# Salt growth in a cylindrical hole: the one-site model

A hole of initial radius $a$ in SiO₂ is exposed to HF and NH₃. The oxide turns into a solid salt, the salt takes more room than the oxide it replaces, and the hole narrows while the oxide wall recedes. This page derives the time law for that process from a model with a single concentration site in the salt, then compares it with the continuum result.

## Premises and symbols

The overall reaction is taken as

$$\mathrm{SiO_2 + 6\,HF + 2\,NH_3 \rightarrow (NH_4)_2SiF_6 + 2\,H_2O}.$$

HF transport through the salt sets the rate, so $\nu = 6$ HF molecules are used per SiO₂ unit. Transport of NH₃ and water is taken as fast.

| Symbol | Meaning |
|---|---|
| $b$ | radius of the reacted oxide, where salt meets oxide |
| $s$ | inner radius of the salt, where salt meets gas |
| $\alpha > 1$ | salt volume formed per volume of oxide consumed |
| $W$ | oxide volume per SiO₂ unit |
| $D$ | diffusion coefficient of HF in the salt |
| $C$ | number density of HF in the salt at $r=s$ |

Further premises:

- The hole is uniform along its axis, and all expansion goes inward.
- The salt is dense and fills the ring $s<r<b$.
- The gas holds the HF density at $C$ on the inner surface. Fast reaction holds it at zero on the oxide.
- Diffusion is quasi-steady: HF stored in the salt, or carried by its motion, is left out of the balance.

## Step 1: geometry

Per unit length, the consumed oxide has volume $\pi(b^2-a^2)$ and the salt has volume $\pi(b^2-s^2)$. Their ratio is $\alpha$, hence

$$s^2=\alpha a^2-(\alpha-1)b^2 .$$

One radius therefore fixes the other.

## Step 2: one site in the salt

In a cylindrical shell between radii $r_1<r_2$, the outward HF flow per unit length is $J=-2\pi rD\,dc/dr$. It is the same at every radius, so integration gives

$$J=\frac{2\pi D\,(c_1-c_2)}{\ln(r_2/r_1)} .$$

Place one site at $m=\sqrt{sb}$. The shells on either side of it have equal radius ratios, so both have the conductance

$$g=\frac{2\pi D}{\ln(m/s)}=\frac{4\pi D}{\ln(b/s)} .$$

The steady balance at the site is $g(C-c_m)=g(c_m-0)$. Its solution is $c_m=C/2$, and the flow reaching the oxide is

$$J=\frac{gC}{2}=\frac{2\pi DC}{\ln(b/s)} .$$

## Step 3: motion of the oxide wall

Each SiO₂ unit consumes $\nu$ HF molecules:

$$\frac{\nu}{W}\,\frac{d(\pi b^2)}{dt}=J .$$

Define $K=WDC/\nu$, which has the dimension of a diffusion coefficient. Then

$$\frac{1}{4}\ln\!\left(\frac{b^2}{s^2}\right)d(b^2)=K\,dt .$$

Now use $x=b^2/a^2$ and $z=s^2/a^2=\alpha-(\alpha-1)x$. Since $dz/dx=-(\alpha-1)$,

$$\frac{d}{dx}\left[x\ln x+\frac{z\ln z}{\alpha-1}\right]=\ln x-\ln z .$$

The bracket vanishes at the start, where $x=z=1$. Integration from there gives the growth law:

$$\boxed{\frac{4WDC\,t}{\nu}=b^2\ln\frac{b^2}{a^2}+\frac{s^2}{\alpha-1}\ln\frac{s^2}{a^2}}$$

## Step 4: closure

The hole closes when $s=0$. The geometry then gives $b_c=a\sqrt{\alpha/(\alpha-1)}$. Because $z\ln z\to0$ as $z\to0$, the second term drops out and

$$t_c=\frac{\nu a^2}{4WDC}\,\frac{\alpha}{\alpha-1}\ln\frac{\alpha}{\alpha-1} .$$

At fixed material parameters, the closure time scales as $a^2$. Under the premises above, the inner surface that supplied HF has vanished at $t_c$, so growth stops. Removing the salt then leaves a hole of radius $b_c$, whatever the values of $D$ and $C$. These two parameters set the time, while $\alpha$ and $a$ set the final radius.

## Numbers for a 20 nm hole

The hole has $a=$ 20 nm and lies in a model film standing for thermal SiO₂. The assumed parameters are $\alpha=$ 3, $W=$ 0.045 nm³, $D=$ 10⁻¹¹ cm²/s and $C=$ 10²⁰ cm⁻³. They give $K=$ 0.750 nm²/s. The times below belong to this model.

Let $f=1-s^2/a^2$ be the filled fraction of the original hole area. Then $x=1+f/(\alpha-1)$ and $z=1-f$. The fourth column integrates the one-site rate of Step 3 numerically; the fifth evaluates the boxed law or, in the last row, the closure formula.

| $f$ | $b$ (nm) | $s$ (nm) | $t$, one-site rate (s) | $t$, closed law (s) |
|---|---|---|---|---|
| 1/4 | 21.2 | 17.3 | 3.28 | 3.28 |
| 1/2 | 22.4 | 14.1 | 14.1 | 14.1 |
| 3/4 | 23.5 | 10 | 35.3 | 35.3 |
| 1 | 24.5 | 0 | 81.1 | 81.1 |

Half of the hole area is filled after 17.4 % of the closure time. The wall has moved by 4.49 nm when the hole closes.

## Comparison with the general statement

**Any number of sites.** Put sites at arbitrary radii $s=r_0<r_1<\dots<r_{N+1}=b$. The shells act in series, and their resistances add:

$$\sum_{k=0}^{N}\frac{\ln(r_{k+1}/r_k)}{2\pi D}=\frac{\ln(b/s)}{2\pi D} .$$

The intermediate radii cancel. One site, many sites and the continuum thus give the same $J$, and with it the same growth law. The continuum profile is

$$c(r)=C\,\frac{\ln(b/r)}{\ln(b/s)},$$

which equals $C/2$ at $r=\sqrt{sb}$, in agreement with the one-site value.

**Thin salt.** Let the wall recede by $d=b-a\ll a$. Expansion about $x=1$ gives $4Kt/a^2\simeq\alpha(x-1)^2/2$, and $(x-1)/2\simeq d/a$. Therefore

$$t\simeq\frac{\alpha}{2}\,\frac{d^2}{K} .$$

A flat oxide gives the same expression: its salt has thickness $\alpha d$, so $dd/dt=K/(\alpha d)$.

**Thick salt.** The wall in the hole moves at

$$\frac{db}{dt}=\frac{K}{b\ln(b/s)} .$$

As $s\to0$ the logarithm diverges and the wall speed falls to zero. A flat film has no such divergence at finite $d$. With the parameters above, a flat film reaches the depth $b_c-a$ in 40.4 s, which is shorter than the closure time of 81.1 s.

The time $t$ needed for the oxide wall to recede by $d=b-a$ is plotted for a hole of initial radius $a=$ 20 nm and for a flat film, both with $\alpha=$ 3 and $K=$ 0.750 nm²/s. The two curves merge for thin salt. As the salt thickens, the curve for the hole rises above that for the flat film and steepens towards closure.

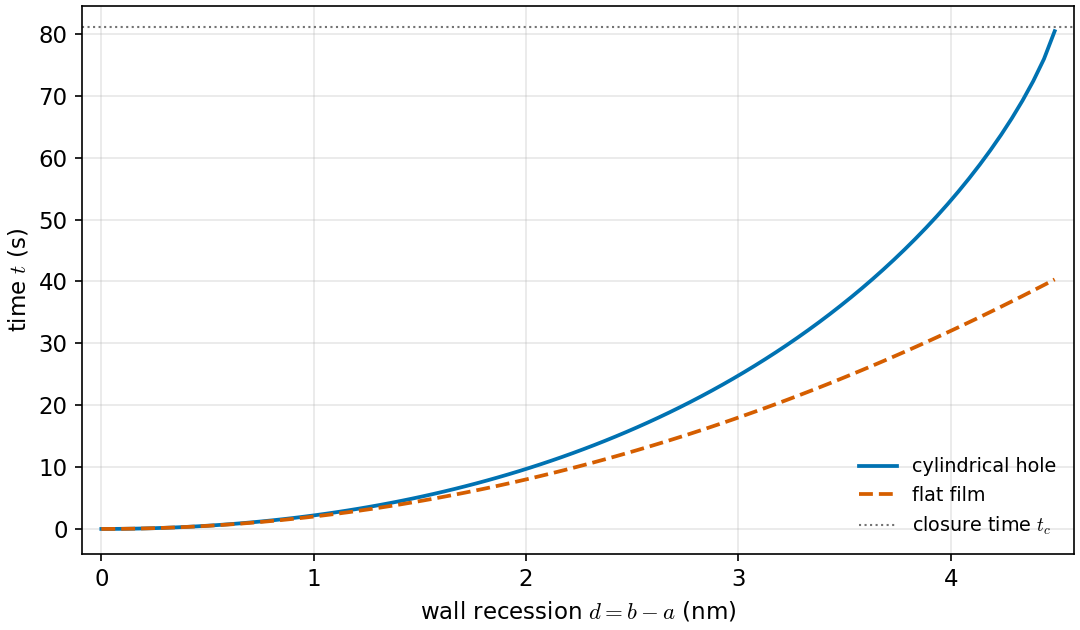

**Inner surface.** Differentiating the geometric relation gives

$$\frac{ds}{dt}=-\frac{(\alpha-1)K}{s\ln(b/s)} .$$

Since $s\ln(b/s)\to0$ as $s\to0$, the inner surface moves inward at an unbounded speed at closure, while the oxide wall comes to rest.

## Exercise: a salt with $\alpha=2$

Express the growth law through $f$ and find the closure condition.

**Solution.** Here $x=1+f$ and $z=1-f$, so

$$\frac{4Kt}{a^2}=(1+f)\ln(1+f)+(1-f)\ln(1-f) .$$

At $f=1$ the right-hand side is $2\ln2$. The hole closes at $t_c=\frac{1}{2}(a^2/K)\ln2$ with $b_c=a\sqrt2$.